# Where do the acoustic reflection coefficient and the matching-layer rules come from?

**Question.** A longitudinal pulse in an aluminium film reaches the sapphire substrate at normal incidence. With the acoustic impedance $Z=\rho v$, how do I derive the reflected stress and the transmitted energy from elasticity? Why does a quarter-wave layer with $Z=\sqrt{Z_1Z_2}$ remove the reflection, and in what sense is a half-wave layer invisible? What are the numbers for aluminium on sapphire?

---

## Answer

### Premises and conventions

1. Every medium is homogeneous, linearly elastic and lossless, with density $\rho$ and stiffness tensor $C_{ijkl}$. There are no body forces.
2. The interfaces are planes with unit normal $\mathbf n$ along $+z$, and all fields depend on $z$ and time $t$ alone.
3. The media are bonded: displacement and traction are continuous across each interface.
4. The wave comes from medium 1, on the side of smaller $z$. Medium 2 extends to $z\to+\infty$, and nothing comes back from there.
5. All media share one polarization $\mathbf p$, a unit vector that is an eigenvector of the Christoffel matrix $\Gamma_{ik}=C_{ijkl}n_jn_l$ in each of them, with eigenvalue $M$ (repeated indices are summed). Pure longitudinal modes, $\mathbf p=\mathbf n$, meet this condition if $\mathbf n$ is an eigenvector in every medium.

Tensile stress is positive. Reflection coefficients below are ratios of stress amplitudes unless stated otherwise.

### Step 1: one scalar wave equation

Put $u_i=p_i\,u(z,t)$. By the symmetry of $C_{ijkl}$, Hooke's law reads $\sigma_{ij}=C_{ijkl}\,\partial_l u_k$. The traction on a plane of constant $z$ is therefore

$$\sigma_{ij}n_j=C_{ijkl}n_jn_l\,p_k\,\frac{\partial u}{\partial z}=\Gamma_{ik}p_k\frac{\partial u}{\partial z}=p_i\,\sigma,\qquad \sigma\equiv M\frac{\partial u}{\partial z}.$$

The traction is parallel to $\mathbf p$. Continuity of the two vectors thus reduces to continuity of two scalars, $\sigma$ and the particle velocity $w=\partial u/\partial t$, and no other polarization is needed to satisfy the boundary conditions.

The equation of motion $\rho\,\ddot u_i=\partial_j\sigma_{ij}$ becomes

$$\rho\,\frac{\partial^2u}{\partial t^2}=M\,\frac{\partial^2u}{\partial z^2},\qquad v=\sqrt{M/\rho}.$$

The strain energy density of this field is $\tfrac12\sigma_{ij}\partial_ju_i=\tfrac12M(\partial u/\partial z)^2$. A mechanically stable crystal has positive strain energy for every non-zero strain, so $M>0$ and $v$ is real.

### Step 2: impedance

For a wave travelling towards $+z$, $u=f(z-vt)$, we have $\sigma=Mf'$ and $w=-vf'$. For a wave travelling towards $-z$, $u=g(z+vt)$, we have $\sigma=Mg'$ and $w=+vg'$. Since $M=\rho v^2$,

$$\sigma=-Zw\ \ (\text{towards }+z),\qquad \sigma=+Zw\ \ (\text{towards }-z),\qquad Z=\rho v=\sqrt{\rho M}.$$

### Step 3: a single interface

Let $\sigma_i,\sigma_r,\sigma_t$ be the incident, reflected and transmitted stresses at the interface. Continuity of stress and of velocity gives

$$\sigma_i+\sigma_r=\sigma_t,\qquad -\frac{\sigma_i}{Z_1}+\frac{\sigma_r}{Z_1}=-\frac{\sigma_t}{Z_2}.$$

Multiply the second equation by $-Z_1$ to get $\sigma_i-\sigma_r=(Z_1/Z_2)\sigma_t$. Adding the first yields $2\sigma_i=(1+Z_1/Z_2)\sigma_t$, hence

$$t_\sigma=\frac{\sigma_t}{\sigma_i}=\frac{2Z_2}{Z_1+Z_2},\qquad r=\frac{\sigma_r}{\sigma_i}=t_\sigma-1=\frac{Z_2-Z_1}{Z_2+Z_1}.$$

These relations hold at each instant and contain no frequency, so a pulse keeps its time profile on reflection, apart from the factor $r$.

The particle velocity has the opposite coefficient: $w_r/w_i=(\sigma_r/Z_1)/(-\sigma_i/Z_1)=-r$. A formula for reflection therefore has to say which quantity it describes.

At a free surface the traction vanishes, $\sigma_i+\sigma_r=0$, so the stress coefficient there is $-1$.

### Step 4: energy

The material on the left of a plane exerts the traction $-\sigma$ on the material to its right. The power passed towards $+z$ per unit area is therefore $J=-\sigma w$. In medium 1,

$$J=-(\sigma_i+\sigma_r)\,\frac{-\sigma_i+\sigma_r}{Z_1}=\frac{\sigma_i^2-\sigma_r^2}{Z_1},$$

with no cross term, so incident and reflected power can be counted separately. In medium 2, $J=\sigma_t^2/Z_2$. The reflected and transmitted energy fractions are

$$R=r^2,\qquad T=\frac{Z_1}{Z_2}\,t_\sigma^2=\frac{4Z_1Z_2}{(Z_1+Z_2)^2},\qquad R+T=1.$$

### Step 5: insert a layer

Now a layer with impedance $Z$, velocity $v$ and thickness $d$ fills $0<z<d$ between media 1 and 2. Take one angular frequency $\omega$ with time factor $e^{-i\omega t}$, and let $k=\omega/v$ and $\varphi=kd$. Inside the layer, Step 2 gives

$$\sigma=Ae^{ikz}+Be^{-ikz},\qquad w=\frac{-Ae^{ikz}+Be^{-ikz}}{Z}.$$

Denote the values at $z=d$ by $\sigma_d,w_d$. Then $Ae^{i\varphi}=\tfrac12(\sigma_d-Zw_d)$ and $Be^{-i\varphi}=\tfrac12(\sigma_d+Zw_d)$. Inserting these $A$ and $B$ at $z=0$ gives

$$\sigma_0=\sigma_d\cos\varphi+iZw_d\sin\varphi,\qquad w_0=w_d\cos\varphi+\frac{i\sigma_d}{Z}\sin\varphi.$$

Medium 2 carries a wave towards $+z$ alone, so $w_d=-\sigma_d/Z_2$. The layer and everything behind it then present to medium 1 the input impedance

$$\zeta\equiv-\frac{\sigma_0}{w_0}=Z\,\frac{Z_2\cos\varphi-iZ\sin\varphi}{Z\cos\varphi-iZ_2\sin\varphi}.$$

The conditions at $z=0$ are those of Step 3 with $Z_2$ replaced by $\zeta$. Hence

$$r=\frac{\zeta-Z_1}{\zeta+Z_1}=\frac{Z(Z_2-Z_1)\cos\varphi-i(Z^2-Z_1Z_2)\sin\varphi}{Z(Z_2+Z_1)\cos\varphi-i(Z^2+Z_1Z_2)\sin\varphi}.$$

In the steady state the energy stored in the layer is periodic. With no loss, the net inflow over a period is zero, so the mean power entering from medium 1 equals the mean power in medium 2. In medium 1 the mean power is

$$-\tfrac12\mathrm{Re}(\sigma w^*)=\frac{|\sigma_i|^2-|\sigma_r|^2}{2Z_1},$$

because the cross terms are purely imaginary. Thus $T=1-|r|^2$. Subtracting the squared moduli of numerator and denominator leaves $4Z^2Z_1Z_2(\cos^2\varphi+\sin^2\varphi)$, and

$$T=\frac{4Z_1Z_2}{(Z_1+Z_2)^2\cos^2\varphi+\left(Z+Z_1Z_2/Z\right)^2\sin^2\varphi}.$$

### Step 6: quarter-wave and half-wave layers

**Quarter wave.** For $d=\lambda/4$, with $\lambda=2\pi/k$ the wavelength in the layer, $\varphi=\pi/2$ and $\zeta=Z^2/Z_2$. The reflection vanishes if $\zeta=Z_1$, that is, if

$$Z=\sqrt{Z_1Z_2},\qquad\text{and then } T=1.$$

The converse follows from the numerator of $r$. Its real and imaginary parts must both vanish. For $Z_1\ne Z_2$ the real part requires $\cos\varphi=0$; then $\sin\varphi\neq0$, and the imaginary part requires $Z^2=Z_1Z_2$. Full transmission between unequal media thus needs both the right impedance and a thickness that is an odd multiple of $\lambda/4$.

**Half wave.** For $d=\lambda/2$, $\varphi=\pi$ and $\zeta=Z_2$, whatever the value of $Z$. Both $r$ and $T$ are those of the bare interface. The layer is invisible in this sense and at this frequency. The transmitted stress does record it: $\sigma_0=\sigma_d\cos\pi$ gives $\sigma_d=-\sigma_0$, a reversed sign compared with the bare interface.

### Numerical illustration: aluminium film on sapphire

**Model.** The film is an assumed single crystal with [111] along the normal, and the sapphire has its $c$ axis along the normal. Medium 1 is aluminium and medium 2 is sapphire. Bulk elastic constants are used for both, and those of sapphire, listed without a temperature, are taken to apply at room temperature.

**Aluminium.** For a cubic crystal and $\mathbf n=(1,1,1)/\sqrt3$, each diagonal element of $\Gamma$ is $(C_{11}+2C_{44})/3$ and each off-diagonal element is $(C_{12}+C_{44})/3$. All row sums are equal, so $\mathbf n$ is an eigenvector and the mode is purely longitudinal, with

$$M_1=\frac{C_{11}+2C_{12}+4C_{44}}{3}.$$

The compiled room-temperature values (Blaschke) are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. They give $M_1$ = 113.6 GPa. With an assumed film density of 2700 kg/m³, the velocity is $v_1$ = 6.49 km/s and the impedance is $Z_1$ = 1.75 × 10⁷ kg/(m² s).

**Sapphire.** For $\mathbf n$ along $c$, trigonal symmetry gives $\Gamma=\mathrm{diag}(C_{44},C_{44},C_{33})$, so the longitudinal mode is pure with $M_2=C_{33}$ = 500.9 GPa (compiled, Oses 2018). The hexagonal cell of the corundum structure holds six Al₂O₃ units and has volume $\tfrac{\sqrt3}{2}a^2c$. With $a$ = 4.7589 Å and $c$ = 12.991 Å (compiled, Lallet 2009) and atomic masses of 26.982 amu for Al and 15.999 amu for O, the density is 3987 kg/m³. Then $Z_2$ = 4.47 × 10⁷ kg/(m² s).

**Bare interface.** The results of Steps 3 and 4 become

| Quantity | Value |
|---|---|
| Stress reflection $r$ | 0.437 |
| Reflected energy $R$ | 0.191 |
| Transmitted energy $T$ | 0.809 |

Let the film be 100 nm thick, with a free outer surface. A pulse makes one round trip in $2d_1/v_1$ = 30.8 ps. On each trip its stress is multiplied by $r$ at the sapphire and by $-1$ at the free surface, a total factor of −0.437. Successive pulses heading for the sapphire therefore alternate in sign.

**Matching layer.** To suppress the reflected component at 50 GHz, the layer between film and sapphire needs $Z=\sqrt{Z_1Z_2}$ = 2.80 × 10⁷ kg/(m² s). For a model layer of assumed density 4000 kg/m³, this means a velocity $Z/\rho$ = 6.99 km/s and a quarter-wave thickness of 35.0 nm. At 50 GHz the transmitted energy fraction is then 1. At twice that frequency the same layer is half a wavelength thick, and the fraction returns to the bare-interface value, 0.809.

Compared with the bare interface, the layer with $Z=\sqrt{Z_1Z_2}$ raises the transmitted energy between the half-wave frequencies, whereas a layer with twice that impedance lowers it. The plot shows $T$ against frequency for both layers between aluminium and sapphire, with the thickness fixed at 35.0 nm and the velocity at 6.99 km/s. At 50 GHz the curves reach 1 and 0.640, and at 100 GHz both meet the bare-interface line.

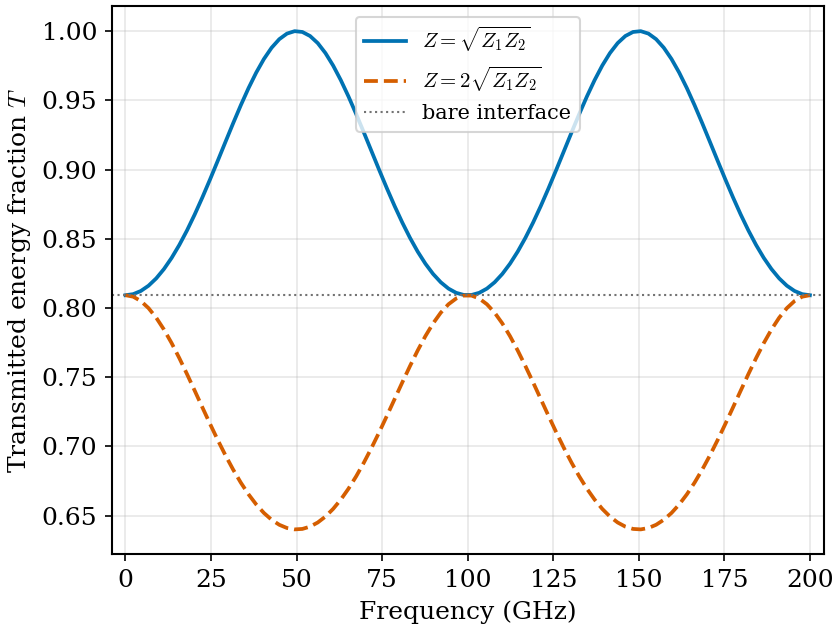

